\section*{The gradient coefficient from the inverse Lindhard function}

\noindent\textbf{Student.} If the kinetic energy is written as the Thomas--Fermi term plus $\lambda$ times the von Weizs\"acker term, how can both $\lambda=1/9$ and $\lambda=1$ be required? One coefficient cannot have two values.

\medskip\noindent\textbf{Lecturer.} The two values come from two limits of one function. Take noninteracting, spin-unpolarised electrons of mass $m$ at zero temperature, in a periodic box whose volume $\mathcal V$ is so large that sums over electron states become integrals. The electron number is fixed, and the mean density is $n_0=k_F^3/3\pi^2$. Plane waves have energies $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$, with Fermi energy $\varepsilon_F$ at $k=k_F$. Define the density of states at the Fermi level, per volume and for both spins, and a reduced wave number:
\begin{equation}
N(0)=\frac{dn_0}{d\varepsilon_F}=\frac{mk_F}{\pi^2\hbar^2},\qquad x=\frac{q}{2k_F}.
\label{eq:defs}
\end{equation}
Now apply a static, local potential energy $v(\mathbf r)=\sum_{\mathbf q}v_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ of zero mean. We take it to be weak, and keep the density to first order and the energy to second order. The density change $\delta n$ has the same Fourier convention, with $\delta n_{-\mathbf q}=\delta n_{\mathbf q}^*$. Finally, $T_s[n]$ is the kinetic energy of the noninteracting ground state with density $n$, and we assume that it is twice differentiable at $n_0$.

\medskip\noindent\textbf{Student.} But I have no formula for $T_s$. How can I differentiate it?

\medskip\noindent\textbf{Lecturer.} Through the variational principle: the ground-state density minimises $T_s[n]+\int vn\,d^3r$ at fixed electron number. Expand about $n_0$. The first derivative of $T_s$ is constant in a uniform gas, so its term vanishes because $\int\delta n\,d^3r=0$. By translational and rotational invariance the second derivative depends on the distance between its two points, so the quadratic term is diagonal in $\mathbf q$, with the kernel
\begin{equation}
K(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}
\left.\frac{\delta^2T_s}{\delta n(\mathbf r)\,\delta n(\mathbf 0)}\right|_{n_0}.
\end{equation}
The energy change is therefore
\begin{equation}
\Delta E=\mathcal V\sum_{\mathbf q\ne0}\left[\tfrac12K(q)\,|\delta n_{\mathbf q}|^2+v_{\mathbf q}\,\delta n_{\mathbf q}^*\right].
\label{eq:quadratic}
\end{equation}
Differentiate with respect to $\delta n_{\mathbf q}^*$. The quadratic terms at $\mathbf q$ and $-\mathbf q$ contribute equally, so the minimum obeys $K\delta n_{\mathbf q}+v_{\mathbf q}=0$. With the response function defined by $\delta n_{\mathbf q}=\chi_0(q)v_{\mathbf q}$, this says
\begin{equation}
K(q)=-\frac1{\chi_0(q)}.
\label{eq:inverse}
\end{equation}

\medskip\noindent\textbf{Student.} That trades one unknown function for another.

\medskip\noindent\textbf{Lecturer.} We can calculate $\chi_0$ from the orbitals. Since $v$ has zero mean, the levels away from the planes $\varepsilon_{\mathbf k}=\varepsilon_{\mathbf k+\mathbf q}$ have no first-order shift, and their occupation $f_{\mathbf k}$ remains $1$ inside the Fermi sphere and $0$ outside. For these states, first-order perturbation theory gives
\begin{equation}
\psi_{\mathbf k}=\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt{\mathcal V}}
\left[1+\sum_{\mathbf q\ne0}\frac{v_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}\right].
\end{equation}
Form $n=2\sum_{\mathbf k}f_{\mathbf k}|\psi_{\mathbf k}|^2$, where the $2$ counts spin, and collect the coefficient of $e^{i\mathbf q\cdot\mathbf r}$ using $v_{-\mathbf q}^*=v_{\mathbf q}$:
\begin{equation}
\chi_0(q)=2\int\frac{d^3k}{(2\pi)^3}\,f_{\mathbf k}
\left[\frac1{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}+\frac1{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf q}}\right].
\end{equation}

\medskip\noindent\textbf{Student.} You have mixed in states that are already occupied, and for $q<2k_F$ your denominators vanish inside the Fermi sphere.

\medskip\noindent\textbf{Lecturer.} Shift $\mathbf k\to\mathbf k+\mathbf q$ in the second term:
\begin{equation}
\chi_0(q)=2\int\frac{d^3k}{(2\pi)^3}\,
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}.
\end{equation}
Pairs of occupied states cancel. Each remaining pair has one occupied and one empty state, and their energies meet on the circle where the spheres $|\mathbf k|=k_F$ and $|\mathbf k+\mathbf q|=k_F$ intersect. There the integrand grows as the inverse distance from the circle, which is integrable in the two transverse dimensions.

We may therefore remove a thin slab centred on the plane $\varepsilon_{\mathbf k}=\varepsilon_{\mathbf k+\mathbf q}$ and let its thickness tend to zero, which defines a principal value $\mathcal P$. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ maps the slab onto itself and turns the term with $f_{\mathbf k+\mathbf q}$ into the term with $f_{\mathbf k}$. Hence
\begin{equation}
\chi_0(q)=-\frac{8m}{\hbar^2}\,\mathcal P\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac1{q^2+2\mathbf k\cdot\mathbf q}.
\label{eq:pv}
\end{equation}
Slice the sphere perpendicular to $\mathbf q$, and call the component of $\mathbf k$ along $\mathbf q$ $k_Ft$. A slice has volume $\pi k_F^3(1-t^2)\,dt$, and its denominator is $4k_F^2x(x+t)$. With Eq.~\eqref{eq:defs},
\begin{equation}
\chi_0=-N(0)F(x),\qquad F(x)=\frac1{4x}\,\mathcal P\!\int_{-1}^{1}\frac{1-t^2}{x+t}\,dt.
\end{equation}
The integrand equals $(1-x^2)/(x+t)+x-t$. Integrating it gives the Lindhard function, and Eq.~\eqref{eq:inverse} gives the kernel:
\begin{equation}
F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad
K(q)=\frac1{N(0)F(x)}.
\label{eq:lindhard}
\end{equation}
At $x=1$ we take the continuous value $F=1/2$.

\medskip\noindent\textbf{Student.} I see a logarithm, and nothing resembling a gradient.

\medskip\noindent\textbf{Lecturer.} A squared gradient becomes $q^2$ in Fourier space, so look for a term in $x^2$. For $x<1$ the logarithm is $2\sum_{j\ge0}x^{2j+1}/(2j+1)$. In $F$ the coefficient of $x^{2j}$, for $j\ge1$, is then $\frac12[1/(2j+1)-1/(2j-1)]=-1/(4j^2-1)$. Equation~\eqref{eq:lindhard} also gives $F(x)+F(1/x)=1$, because inverting $x$ preserves the logarithm and reverses the sign of its prefactor. Thus
\begin{equation}
F(x)=
\begin{cases}
\displaystyle 1-\sum_{j=1}^\infty\frac{x^{2j}}{4j^2-1}, & x\le1,\\[3ex]
\displaystyle \sum_{j=1}^\infty\frac{x^{-2j}}{4j^2-1}, & x\ge1.
\end{cases}
\label{eq:series}
\end{equation}
The two forms agree at $x=1$, where the sum telescopes to $1/2$. For small $x$, invert $1-x^2/3-x^4/15-\cdots$ with the geometric series; the coefficient of $x^4$ becomes $1/15+1/9=8/45$. For large $x$, invert $(1/3x^2)(1+1/5x^2+\cdots)$ in the same way. The results are
\begin{align}
\frac1F&=1+\frac{x^2}3+\frac{8x^4}{45}+O(x^6), & x&\to0,\label{eq:small}\\
\frac1F&=3x^2-\frac35+O(x^{-2}), & x&\to\infty.\label{eq:large}
\end{align}

\medskip\noindent\textbf{Student.} Both contain $x^2$, with different coefficients. What does the trial functional give?

\medskip\noindent\textbf{Lecturer.} Define it as
\begin{equation}
T_\lambda[n]=\frac{3\hbar^2}{10m}(3\pi^2)^{2/3}\int n^{5/3}\,d^3r
+\lambda\,\frac{\hbar^2}{8m}\int\frac{|\nabla n|^2}{n}\,d^3r.
\end{equation}
The first term is the Thomas--Fermi energy, and the second is $\lambda$ times the von Weizs\"acker energy. Differentiating $n^{5/3}$ twice gives $\frac{10}{9}n_0^{-1/3}$, so the first term has the kernel $\hbar^2k_F^2/(3mn_0)=1/N(0)$. In the second, the numerator is already quadratic in $\delta n$, so we set $n=n_0$ in the denominator and obtain $\lambda\mathcal V\hbar^2\sum_{\mathbf q}q^2|\delta n_{\mathbf q}|^2/(8mn_0)$. Comparison with Eq.~\eqref{eq:quadratic}, with its factor $\frac12$, yields
\begin{equation}
K_\lambda(q)=\frac1{N(0)}+\lambda\,\frac{\hbar^2q^2}{4mn_0}=\frac{1+3\lambda x^2}{N(0)}.
\label{eq:trial}
\end{equation}
Matching the $x^2$ term to Eq.~\eqref{eq:small} requires $3\lambda=1/3$, and matching it to Eq.~\eqref{eq:large} requires $3\lambda=3$. For a weak modulation of the uniform gas, then,
\begin{equation}
\boxed{\lambda=\tfrac19\quad(q\ll2k_F),\qquad\lambda=1\quad(q\gg2k_F).}
\end{equation}

\medskip\noindent\textbf{Student.} You chose the form $|\nabla n|^2/n$ beforehand. Could another gradient term do better for slow variation?

\medskip\noindent\textbf{Lecturer.} Suppose that $T_s$ has an expansion in gradients with coefficients that depend on the local density. At second order, isotropy allows $g(n)|\nabla n|^2$ and a function of $n$ times $\nabla^2n$, and integration by parts reduces the latter to the former. The kernel of this term is $2g(n_0)q^2$. By Eq.~\eqref{eq:small} it must equal $x^2/[3N(0)]=\hbar^2q^2/(36mn_0)$. Since $n_0$ is arbitrary,
\begin{equation}
g(n)=\frac{\hbar^2}{72mn},
\end{equation}
which is one ninth of the von Weizs\"acker coefficient. The response fixes the form as well as the factor. The next term of Eq.~\eqref{eq:small}, absent from $K_\lambda$, is $8x^2/15$ times the one we matched.

\medskip\noindent\textbf{Student.} At large $x$ your match is incomplete: the constant should be $-3/5$, and you have $+1$.

\medskip\noindent\textbf{Lecturer.} Yes, $\lambda=1$ matches the leading term. For $q\gg2k_F$ the denominator in Eq.~\eqref{eq:pv} approaches $q^2$ for every occupied state, and the remaining integral is $n_0/2$. So $\chi_0\to-4mn_0/(\hbar^2q^2)$, whose negative inverse is the full von Weizs\"acker kernel. The difference $K_1-K$ tends to $8/[5N(0)]$, while $K$ grows as $3x^2/N(0)$. The relative error therefore falls as $8/(15x^2)$.

\medskip\noindent\textbf{Student.} Two limits still tell me nothing about $x$ near $1$.

\medskip\noindent\textbf{Lecturer.} They give bounds at every $x$. For $0<x\le1$, keep the first term of the sum in Eq.~\eqref{eq:series} for one bound, and replace every $x^{2j}$ by $x^2$ for the other. This gives $1-x^2/2\le F<1-x^2/3$, and so
\begin{equation}
\begin{aligned}
F\,(1+x^2/3)&<1-x^4/9<1,\\
F\,(1+3x^2)&\ge1+\tfrac12x^2(5-3x^2)>1.
\end{aligned}
\end{equation}
For $x\ge1$ the same two steps give $1/(3x^2)<F\le1/(2x^2)$, that is, $2x^2\le1/F<3x^2$, and here $2x^2>1+x^2/3$. In both ranges, therefore,
\begin{equation}
K_{1/9}(q)<K(q)<K_1(q).
\label{eq:bounds}
\end{equation}
The coefficient that reproduces $K$ at one chosen wave number,
\begin{equation}
\lambda_{\mathrm{eff}}(x)=\frac{1/F(x)-1}{3x^2},
\end{equation}
thus lies strictly between $1/9$ and $1$. At $x=1$ it equals $1/3$.

\medskip\noindent\textbf{Student.} How does this reach the energy of a metal, where the electrons repel each other?

\medskip\noindent\textbf{Lecturer.} Keep the same functional $T_s$ and add the Hartree energy; our model omits exchange and correlation. In SI units, with elementary charge $e$, this adds $u(q)=e^2/(\epsilon_0q^2)$ to $K$ in Eq.~\eqref{eq:quadratic}. The minimum moves to $\delta n_{\mathbf q}=-v_{\mathbf q}/(K+u)$, where each term of the sum equals $-|v_{\mathbf q}|^2/[2(K+u)]$.

Let $v$ be a sum of identical local pseudopotentials on a crystal with volume $\Omega$ per atom. Its components lie at the reciprocal lattice vectors and are $v_{\mathbf G}=S(\mathbf G)w(G)$. Here $S$ is the average of $e^{-i\mathbf G\cdot\boldsymbol\tau}$ over the atomic positions $\boldsymbol\tau$ in a cell, and $w$ is the Fourier integral of one ion's potential divided by $\Omega$. The $\mathbf G=0$ terms and the ion--ion energy do not contain $K$, so we leave them aside. The second-order pseudopotential energy per atom is
\begin{equation}
E_2=-\frac\Omega2\sum_{\mathbf G\ne0}\frac{|S(\mathbf G)|^2\,w(G)^2}{K(G)+u(G)}.
\label{eq:energy}
\end{equation}
Write $E_2^{(\lambda)}$ for this sum with $K_\lambda$ in place of $K$. No numerator is negative and every denominator is positive, so for a nonvanishing potential Eq.~\eqref{eq:bounds} implies
\begin{equation}
E_2^{(1/9)}<E_2<E_2^{(1)}<0.
\label{eq:order}
\end{equation}

\medskip\noindent\textbf{Student.} A bracket can be wide. How wide is this one for magnesium?

\medskip\noindent\textbf{Lecturer.} Take a model of magnesium in which every parameter is assumed, so that the numbers belong to the model. It has valence $Z=2$ and a hexagonal close-packed lattice with $a=3.2$~\AA{} and the ideal ratio $c/a=\sqrt{8/3}$. The ionic potential is zero inside a core of radius $r_c=0.75$~\AA{} and $-Ze^2/(4\pi\epsilon_0r)$ outside. With a convergence factor $e^{-\eta r}$, the angular integration leaves
\begin{equation}
w(q)=-\frac{Ze^2}{\epsilon_0\Omega q}\lim_{\eta\to0^+}\int_{r_c}^\infty e^{-\eta r}\sin qr\,dr
=-\frac{Ze^2}{\epsilon_0\Omega q^2}\cos qr_c.
\end{equation}
As part of the model, set $w$ to zero above an assumed cutoff $q=3\,k_F$.

The atomic volume is $\Omega=a^3/\sqrt2=23.2$~\AA$^3$. Then $n_0=Z/\Omega$ gives $k_F=1.37$~\AA$^{-1}$ and $1/N(0)=55.0$~eV\,\AA$^3$. Choose basal lattice vectors at $120^\circ$, with atoms at the fractional positions $(0,0,0)$ and $(\frac13,\frac23,\frac12)$. For integer indices $(\nu_1\nu_2\nu_3)$,
\begin{equation}
\begin{aligned}
G^2&=\left(\frac{2\pi}a\right)^2\left[\frac43(\nu_1^2+\nu_1\nu_2+\nu_2^2)+\frac38\nu_3^2\right],\\
|S|^2&=\cos^2\left[\pi\left(\frac{\nu_1+2\nu_2}3+\frac{\nu_3}2\right)\right].
\end{aligned}
\end{equation}
Five shells with $S\ne0$ lie below the cutoff. The table gives the number $M$ of vectors in each shell and the shell's contribution to Eq.~\eqref{eq:energy} for each kernel, with $w$ in eV and the energies in eV per atom.

\begin{center}
\begin{tabular}{lcccccccc}
\hline
Shell & $M$ & $|S|^2$ & $x$ & $\lambda_{\mathrm{eff}}$ & $w$ & $E_2^{(1/9)}$ & $E_2$ & $E_2^{(1)}$\\
\hline
$(100)$ & $6$ & $1/4$ & $0.829$ & $0.185$ & $0.393$ & $-0.026$ & $-0.024$ & $-0.013$\\
$(002)$ & $2$ & $1$ & $0.879$ & $0.206$ & $0.623$ & $-0.090$ & $-0.080$ & $-0.042$\\
$(101)$ & $12$ & $3/4$ & $0.939$ & $0.242$ & $0.822$ & $-0.714$ & $-0.599$ & $-0.309$\\
$(102)$ & $12$ & $1/4$ & $1.209$ & $0.601$ & $1.127$ & $-0.449$ & $-0.204$ & $-0.141$\\
$(110)$ & $6$ & $1$ & $1.436$ & $0.727$ & $0.993$ & $-0.656$ & $-0.218$ & $-0.168$\\
\hline
Sum & & & & & & $-1.935$ & $-1.125$ & $-0.674$\\
\hline
\end{tabular}
\end{center}

\medskip\noindent\textbf{Student.} So $\lambda=1/9$ comes closer for the three shells with $x<1$, and $\lambda=1$ for the two with $x>1$, but neither reproduces the sum.

\medskip\noindent\textbf{Lecturer.} The lattice samples $x$ from $0.83$ to $1.44$, between the two limits. The coefficient it requires runs from $0.19$ to $0.73$, so no single $\lambda$ matches all five shells. The Lindhard kernel gives the model $E_2=-1.12$~eV per atom. The slow-variation coefficient overestimates its magnitude by $72$\,\%, and the rapid-variation coefficient underestimates it by $40$\,\%, in the order that Eq.~\eqref{eq:order} requires.

The required coefficient climbs from $1/9$ at small $x$ towards $1$ at large $x$, most steeply at $x=1$, and the five shells lie on this rise, where neither limit holds. The curve is $\lambda_{\mathrm{eff}}(x)$, which is the same at every density, and the points mark the shells of our magnesium model, with $Z=2$ and the ideal ratio $c/a$.

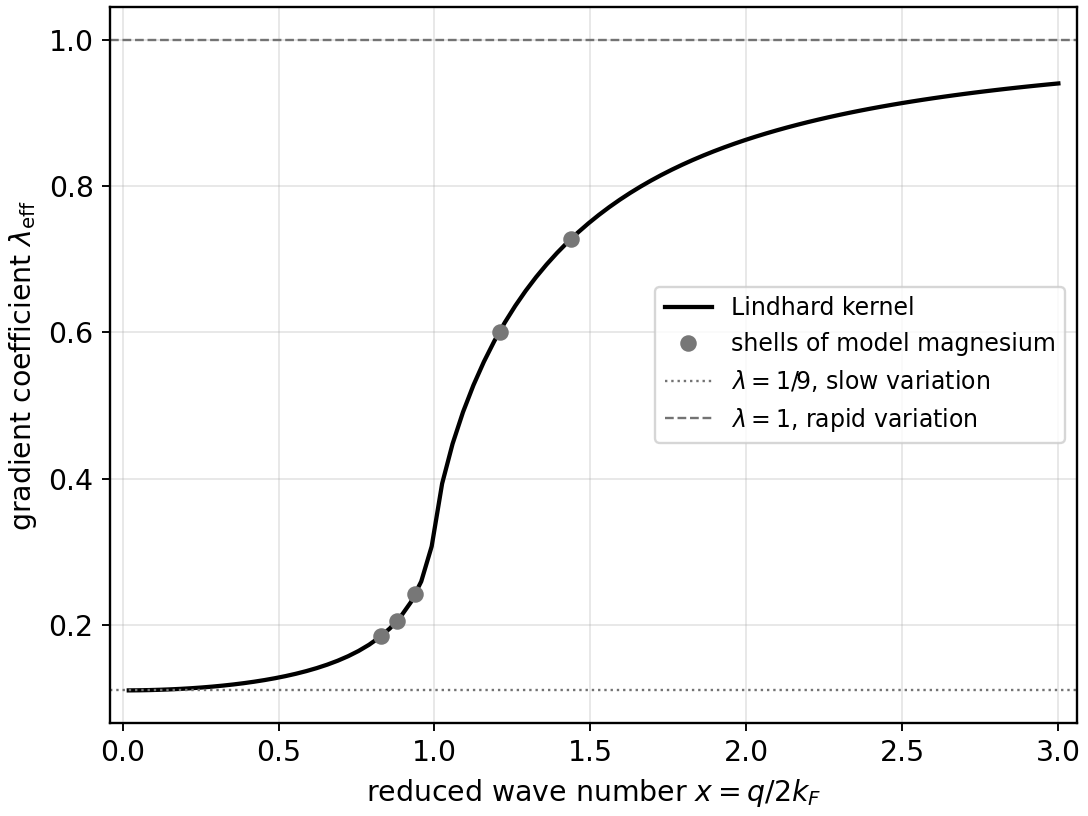

